# How long must a segment be for a 1 nm tolerance?

The width of a printed resist line fluctuates along its length. In this model the fluctuations have standard deviation $\sigma = 2$ nm, and their correlation decays exponentially, falling to $1/e$ over $\xi = 20$ nm. Averaging the width over a segment of length $L$ leaves a fraction $R$ of the variance, so segment means scatter with standard deviation $\sigma\sqrt{R}$. The underlying mean width is taken as constant: an offset shared by a whole segment would not average out.

## Choosing a length

**1. What is the shortest segment whose mean scatters by no more than 1 nm?**

In panel (a), follow the solid black curve down to the dashed tolerance line. The dot where they meet, third from the left, marks the minimum length. Read it off the axis and round up to the next 10 nm: the curve is still falling, so the extra length buys margin.

**2. You want a formula simple enough for mental arithmetic. Which of the three approximations is safe for setting this length?**

The blue one, $R = 2\xi/L$. It lies above the black curve throughout panel (a), so it overestimates the scatter and asks for a segment somewhat longer than necessary.

The yellow one, $R = \xi/L$, fails in the costly direction. Go straight up from its dot to the black curve: a segment of that length really scatters by about 1.2 nm. Nor do longer segments rescue the formula. In panel (b) its error passes through zero, then settles near −29%. That plateau is the mark of a missing factor of 2 in the variance, since $1/\sqrt{2} \approx 0.71$. A point inside a long segment has correlated neighbours on both sides, and $\xi/L$ counts only one side.

The salmon formula is meant for short segments. At this tolerance it too promises success much too early.

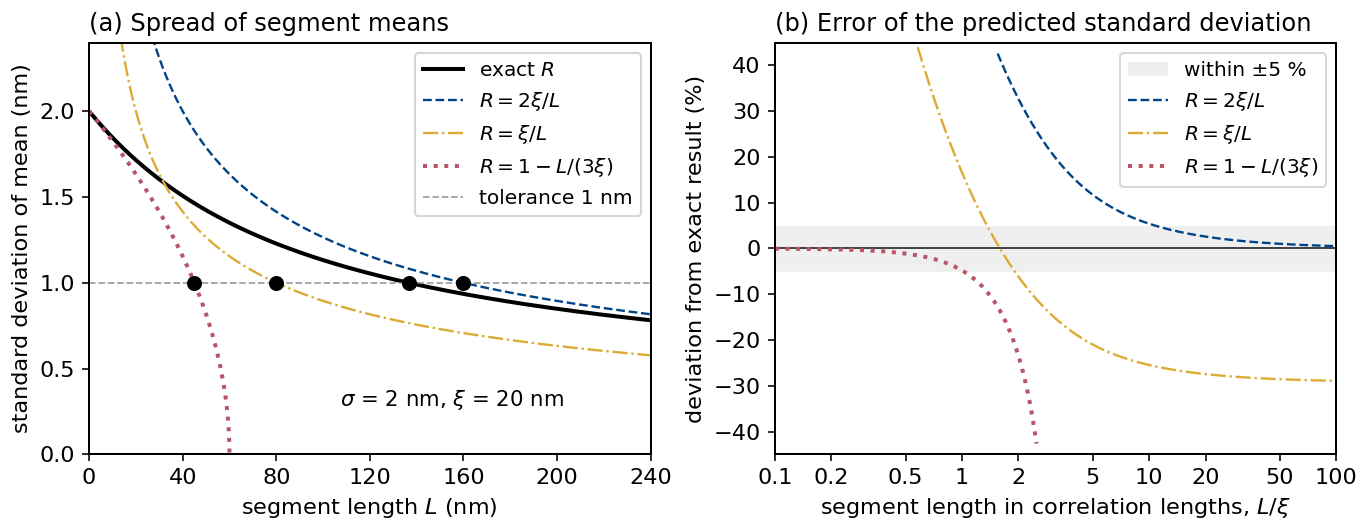

## Changing the specification

**3. The tolerance tightens to 0.5 nm, beyond the range of panel (a). What length do you specify?**

Start with the safe formula. For a tolerance $\tau$, setting $\sigma^2\,2\xi/L = \tau^2$ gives

$$L = \frac{2\xi\sigma^2}{\tau^2} = \frac{2 \times 20 \times 4}{0.25}\ \text{nm} = 640\ \text{nm}.$$

This is 32 correlation lengths. At that position in panel (b), the blue curve is well inside the grey band, only about 2% too high, so 640 nm is a sound choice.

You can trim it further. Points near a segment's ends have some of their correlated neighbours outside the segment, which lowers the variance of the mean. For $L \gg \xi$,

$$R \approx \frac{2\xi}{L}\left(1-\frac{\xi}{L}\right),$$

and the required length becomes approximately

$$L \approx \frac{2\xi\sigma^2}{\tau^2} - \xi = 620\ \text{nm}.$$

The saving is about one correlation length, whatever the tolerance, provided the segment is long. Panel (a) already shows it: compare the horizontal gap between the two rightmost dots with $\xi$.

**4. The segment is now fixed at 80 nm, and the 1 nm tolerance on its mean returns. Resist A has $\sigma = 2$ nm and $\xi = 10$ nm; resist B has $\sigma = 1.8$ nm and $\xi = 20$ nm. Which do you choose?**

Both can be judged from the same black curve, because $R$ depends only on $L/\xi$.

- **Resist A:** 80 nm is eight correlation lengths. In panel (a), where $\xi = 20$ nm, eight correlation lengths lie at 160 nm. The black curve there is below the tolerance line, and $\sigma$ is unchanged, so A passes.
- **Resist B:** the correlation length matches the panel, so read the black curve at 80 nm, about 1.2 nm, and scale by $1.8/2 = 0.9$. The result is about 1.1 nm, so B fails.

Choose A, although its local width fluctuates more. Its shorter correlation length fits more nearly independent fluctuations into the same segment, and they cancel better in the mean. If the tolerance applied to the width at each point instead, averaging would not help, and B's smaller $\sigma$ would make it the better resist.